\section{Residual boron set by a finite cap layer}

A magnetic layer of CoFeB lies between a tunnel barrier and a Ru cap. During an anneal, boron can leave the magnetic layer by entering the cap. The cap has a finite thickness, so its boron concentration rises as it absorbs, and the transfer stops when the two layers are in equilibrium. The fraction of boron then left in the magnetic layer follows from two conditions: equality of chemical potentials and conservation of boron.

\subsection{Premises and notation}

The subscript $m$ denotes the magnetic layer and $c$ the cap. Concentrations $c_m$ and $c_c$ count boron atoms per unit volume. The layer thicknesses are $d_m$ and $d_c$. The premises are:

\begin{enumerate}
\item The layers are laterally uniform, with fixed thicknesses and a common, fixed temperature $T$.
\item All boron starts in the magnetic layer, at concentration $c_0$. The cap starts free of boron.
\item The barrier and the interfaces hold no boron, and none leaves through the outer surface of the cap.
\item Each layer offers boron a fixed density of equivalent sites, $s_m$ or $s_c$. A site holds at most one boron atom, with energy $\varepsilon_m$ or $\varepsilon_c$ independent of the occupation of other sites.
\item Boron can move between all these sites, and the anneal lasts until equilibrium is reached.
\item Boron is dilute: the site occupancies $\theta_m=c_m/s_m$ and $\theta_c=c_c/s_c$ are much smaller than one.
\end{enumerate}

The quantity sought is the retained fraction
\begin{equation}
f=\frac{c_m d_m}{c_0 d_m}=\frac{c_m}{c_0}.
\label{eq:def}
\end{equation}
The thickness $d_m$ cancels because it is fixed, so $f$ is both the fraction of atoms retained and the ratio of final to initial concentration.

\subsection{Step 1: chemical potential of boron in one layer}

Consider a region with $M$ equivalent sites of energy $\varepsilon$, of which $n$ hold boron. The number of arrangements is the binomial coefficient $M!/[n!(M-n)!]$. For large $M$, $n$ and $M-n$, Stirling's formula $\ln n!\simeq n\ln n-n$ turns its logarithm into an explicit entropy. The Helmholtz free energy, energy minus $T$ times entropy, is then
\begin{equation}
A(n)=n\varepsilon+k_BT\left[n\ln\frac{n}{M}+(M-n)\ln\left(1-\frac{n}{M}\right)\right].
\label{eq:free}
\end{equation}

The chemical potential is the derivative of $A$ with respect to $n$. Differentiating the first logarithmic term gives $\ln(n/M)+1$. Differentiating the second gives $-\ln(1-n/M)-1$. The two constants cancel, and with $\theta=n/M$
\begin{equation}
\mu=\frac{dA}{dn}=\varepsilon+k_BT\ln\frac{\theta}{1-\theta}.
\label{eq:mu}
\end{equation}

A second differentiation gives
\begin{equation}
\frac{d^2A}{dn^2}=\frac{k_BT}{n(1-\theta)}>0.
\label{eq:convex}
\end{equation}
Hence $A$ is strictly convex and $\mu$ rises strictly with occupancy.

\subsection{Step 2: equilibrium across the stack}

Divide both layers into thin slices parallel to the interfaces, each with a large number of sites because the lateral area is large. The total free energy is the sum of the slice free energies. Moving $\delta n$ atoms from slice $i$ to slice $j$ changes it, to first order, by
\begin{equation}
\delta A=(\mu_j-\mu_i)\,\delta n.
\end{equation}
At fixed temperature, volume and total boron content, equilibrium is the minimum of the free energy. There $\delta A$ must vanish for either sign of $\delta n$, which requires $\mu_i=\mu_j$ for every pair of slices. By \eqref{eq:convex} the total is a sum of strictly convex functions under a linear constraint, so this stationary state is the unique minimum.

Within one layer, all slices have the same $\varepsilon$. Equal $\mu$ therefore implies equal $\theta$, and each layer has a uniform boron concentration. Between the layers, equality of \eqref{eq:mu} gives
\begin{equation}
\frac{\theta_c}{1-\theta_c}=e^{-\Delta\varepsilon/k_BT}\,\frac{\theta_m}{1-\theta_m},
\qquad \Delta\varepsilon=\varepsilon_c-\varepsilon_m.
\label{eq:occ}
\end{equation}
Substituting $\theta_c=c_c/s_c$ and $\theta_m=c_m/s_m$ in the numerators gives the concentration ratio
\begin{equation}
\frac{c_c}{c_m}=K\,\frac{1-\theta_c}{1-\theta_m},
\qquad
K=\frac{s_c}{s_m}\,e^{-\Delta\varepsilon/k_BT}.
\label{eq:ratio}
\end{equation}

For dilute boron both occupancies tend to zero, the factor multiplying $K$ tends to one, and
\begin{equation}
c_c=Kc_m.
\label{eq:partition}
\end{equation}
Thus $K$ is the equilibrium ratio of volume concentrations, independent of the amount of boron. A cap is called weakly absorbing here when $K<1$.

\subsection{Step 3: conservation of boron}

No boron enters the barrier or leaves the stack. Per unit area, the initial amount $c_0d_m$ therefore equals the final amount in the two layers:
\begin{equation}
c_0d_m=c_md_m+c_cd_c.
\label{eq:balance}
\end{equation}
Insert \eqref{eq:partition} and factor out $c_m$:
\begin{equation}
c_0d_m=c_m\,(d_m+Kd_c).
\end{equation}
Division by $c_0(d_m+Kd_c)$ and use of \eqref{eq:def} give the result
\begin{equation}
\boxed{\,f=\frac{1}{1+K\,d_c/d_m}\,}
\label{eq:result}
\end{equation}

The product $Kd_c$ is the thickness of magnetic layer that would hold as much boron as the cap at equilibrium. The boron is shared as if the magnetic layer had grown from $d_m$ to $d_m+Kd_c$.

\subsection{Consequences for choosing a cap}

\paragraph{Thickness for a target.} Solving \eqref{eq:result} for the cap thickness gives
\begin{equation}
d_c=\frac{d_m}{K}\,\frac{1-f}{f}.
\label{eq:target}
\end{equation}
Retaining half of the boron requires $d_c=d_m/K$. As $f\to0$ the required thickness diverges, so a finite cap with finite $K$ leaves some boron behind.

\paragraph{Diminishing return.} The derivative of \eqref{eq:result} with respect to cap thickness is
\begin{equation}
\frac{\partial f}{\partial d_c}=-\frac{K}{d_m}\,f^2.
\end{equation}
Since $f$ falls as $d_c$ grows, each added increment of cap removes less boron than the preceding equal increment.

\paragraph{Convention for $K$.} Suppose the partition is instead stated as a ratio $K_X=X_c/X_m$, where $X$ is the number of boron atoms per host atom. With host-atom densities $n_m$ and $n_c$, the volume concentrations are $c_m=n_mX_m$ and $c_c=n_cX_c$. The ratio to insert in \eqref{eq:result} is then
\begin{equation}
K=\frac{n_c}{n_m}\,K_X.
\end{equation}

\paragraph{Effect of finite occupancy.} The dilute step can be checked within the same site model. Let $s_m=s_c=s$, $\theta_0=c_0/s$ and $r=d_c/d_m$. Conservation \eqref{eq:balance} gives $\theta_m=\theta_0f$ and $\theta_c=\theta_0(1-f)/r$. Inserting these in \eqref{eq:ratio} yields
\begin{equation}
\frac{1-f}{rf}=K\,\frac{1-\theta_0(1-f)/r}{1-\theta_0f}.
\label{eq:full}
\end{equation}
For $\theta_0\to0$ this returns \eqref{eq:result}. If $\Delta\varepsilon>0$, equation \eqref{eq:occ} gives $\theta_c<\theta_m$, so the fraction on the right of \eqref{eq:full} exceeds one. The actual concentration ratio is then larger than $K$, and the retained fraction is smaller than the dilute result.

\subsection{Numerical illustration: CoFeB with a weakly absorbing Ru cap}

Take a model CoFeB layer of thickness 1.2 nm under a Ru cap of thickness 5 nm, annealed at 573 K. The boron parameters are assumed, so the results belong to this model. They are an energy difference $\Delta\varepsilon$ of 0.1 eV, an equal site density $s$ of 10²³ cm$^{-3}$ in both layers, and an initial boron concentration $c_0$ of 10²¹ cm$^{-3}$. The initial occupancy $\theta_0$ is 0.010.

With equal site densities, \eqref{eq:ratio} gives
\begin{equation}
K=e^{-\Delta\varepsilon/k_BT},
\end{equation}
which evaluates to 0.132. This is below one, so the cap is weakly absorbing in the sense defined above. The thickness ratio $d_c/d_m$ is 4.17, and the product $Kd_c/d_m$ is 0.550. Equation \eqref{eq:result} then gives a retained fraction of 0.6452: the magnetic layer keeps 64.5 percent of its boron and the cap takes up 35.5 percent.

The final boron concentrations are 6.45 × 10²⁰ cm$^{-3}$ in the magnetic layer and 8.51 × 10¹⁹ cm$^{-3}$ in the cap. Multiplied by their thicknesses, they add up to the initial areal amount of 1.20 × 10¹⁴ cm$^{-2}$.

Solving \eqref{eq:full} with the same parameters gives a retained fraction of 0.6439, which is 0.20 percent below the dilute value. By \eqref{eq:target}, lowering the retained fraction to one half in the dilute model would take a cap 9.09 nm thick.

The retained fraction $f$ from \eqref{eq:result} is plotted against the cap thickness $d_c$ for energy differences of 0.05, 0.1 and 0.15 eV, with equal site densities, $d_m$ fixed at 1.2 nm and $T$ at 573 K. Each curve flattens as the cap thickens, which is the diminishing return derived above. The crossing with the line at one half lies at $d_c=d_m/K$ and moves to thicker caps as $\Delta\varepsilon$ rises.

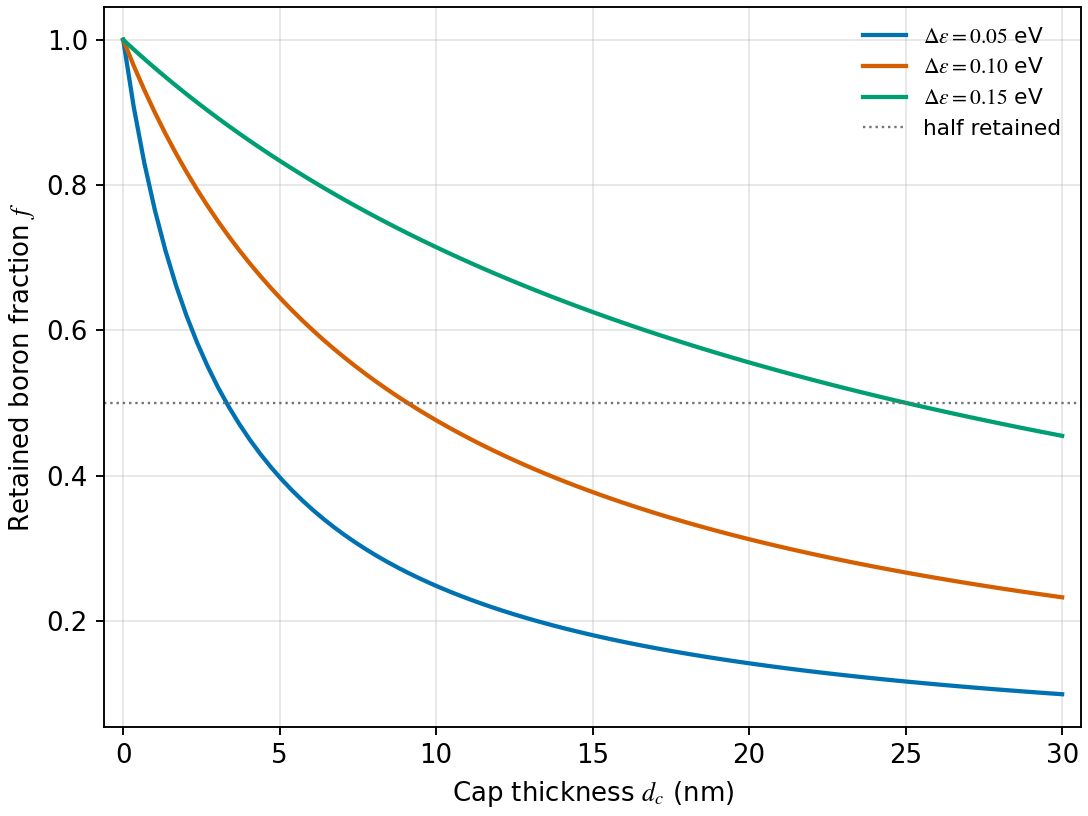

